## Appendix: One oscillator from Bethe to Bohr

**Premises.** Gaussian units are used. A point charge $Z_1e$, much heavier than an electron, moves in a straight line at constant nonrelativistic speed $v$. Each target atom has $Z_2$ independent electrons, all bound isotropically and harmonically with one frequency $\omega$, so $I=\hbar\omega$. The stopping cross section per atom is

$$S=\frac{4\pi Z_1^2Z_2e^4}{mv^2}\,L,\qquad \eta=\frac{Z_1e^2}{\hbar v}=\frac{Z_1v_0}{v},\qquad v_0=\frac{e^2}{\hbar}.$$

**Close collisions.** The electron is treated as free and initially at rest. In the projectile frame it has wave number $k=mv/\hbar$, and scattering through $\theta$ costs the projectile $mv^2(1-\cos\theta)$. The transport cross section is

$$\sigma_{\rm tr}=\frac{4\pi}{k^2}\sum_{l\ge0}(l+1)\sin^2(\delta_l-\delta_{l+1}).$$

With $n=l+1$, the Coulomb phases give $\sin^2(\delta_l-\delta_{l+1})=\eta^2/(n^2+\eta^2)$. Keeping $n\le N$ in $mv^2\sigma_{\rm tr}$ therefore contributes

$$L_{\rm close}=\sum_{n=1}^{N}\frac{n}{n^2+\eta^2}=\mathrm{Re}\,[\psi(N+1+i\eta)-\psi(1+i\eta)].$$

**Distant collisions.** Beyond the impact parameter $b_N=(N+\tfrac12)\hbar/(mv)$, the projectile's field is taken as uniform across the oscillator. With $\xi=\omega b/v$, the Fourier components of the force give the mean energy transfer

$$T(b)=\frac{2Z_1^2e^4}{mv^2b^2}\,\xi^2\left[K_0^2(\xi)+K_1^2(\xi)\right].$$

Integrating $2\pi b\,T(b)$ over $b>b_N$ yields

$$L_{\rm dist}=\xi_NK_0(\xi_N)K_1(\xi_N),\qquad \xi_N=\frac{(N+\frac12)\hbar\omega}{mv^2}.$$

**Closed form and limit.** The matched model is $L_N=L_{\rm close}+L_{\rm dist}$. Let $N\to\infty$ and $\xi_N\to0$ at fixed $\eta$. Then $\mathrm{Re}\,\psi(N+1+i\eta)-\ln(N+\tfrac12)\to0$ and $L_{\rm dist}-\ln(2e^{-\gamma}/\xi_N)\to0$, where $\gamma=-\psi(1)$ is Euler's constant. The matching number $N$ cancels, leaving Bloch's result

$$L=\ln\frac{2mv^2}{\hbar\omega}+\psi(1)-\mathrm{Re}\,\psi(1+i\eta).$$

For $\eta\to0$ the digamma terms cancel, which gives Bethe's $\ln(2mv^2/I)$. For $\eta\to\infty$, with $\eta\hbar\omega/(mv^2)\to0$, $\mathrm{Re}\,\psi(1+i\eta)\to\ln\eta$ gives Bohr's

$$L_{\rm Bohr}=\ln\frac{C\,mv^3}{Z_1e^2\omega},\qquad C=2e^{-\gamma}=1.123.$$

**Numbers.** Take a Li projectile of 6 MeV and mass 7 amu, assumed fully stripped ($Z_1=3$), in a model metal with the electron number of Al, $Z_2=13$, and an assumed $\hbar\omega=150$ eV. Then $\eta=0.510$, and the three expressions give

- Bethe: 2.53
- Bohr: 2.62
- Bloch: 2.27

Bloch's value lies below both limiting expressions. It gives $S=737$ eV Å$^2$ per model atom.

The limits $\eta\to0$ and $\eta\to\infty$ of Bloch's result become visible when Bethe's logarithm $\ln(2mv^2/\hbar\omega)$ is subtracted from all three expressions, which leaves functions of $\eta$ alone. Bloch's curve joins Bethe's at small $\eta$ and Bohr's at large $\eta$. Between them it runs clearly below both, and the Li projectile, at $\eta=0.510$, lies in this region.

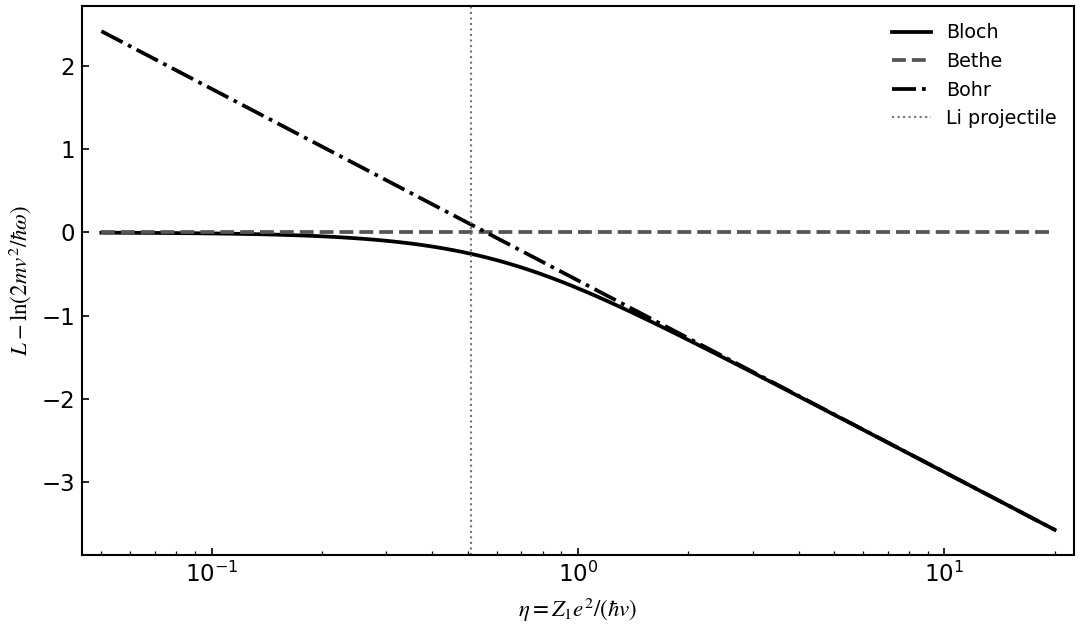

To display the limit, $v$ is held fixed while the assumed oscillator energy is lowered as $1/N^2$:

| $N$ | $\hbar\omega$ (eV) | $L_N$ | Bloch $L$ | $L_N-L$ |
|---:|---:|---:|---:|---:|
| 1 | 150 | 2.28254 | 2.27198 | 0.011 |
| 10 | 1.50 | 6.87629 | 6.87715 | −8.6 × 10⁻⁴ |
| 100 | 0.0150 | 11.48228 | 11.48232 | −3.7 × 10⁻⁵ |

The magnitude of the difference falls from row to row. The first row contains a single partial-wave term and a single oscillator frequency.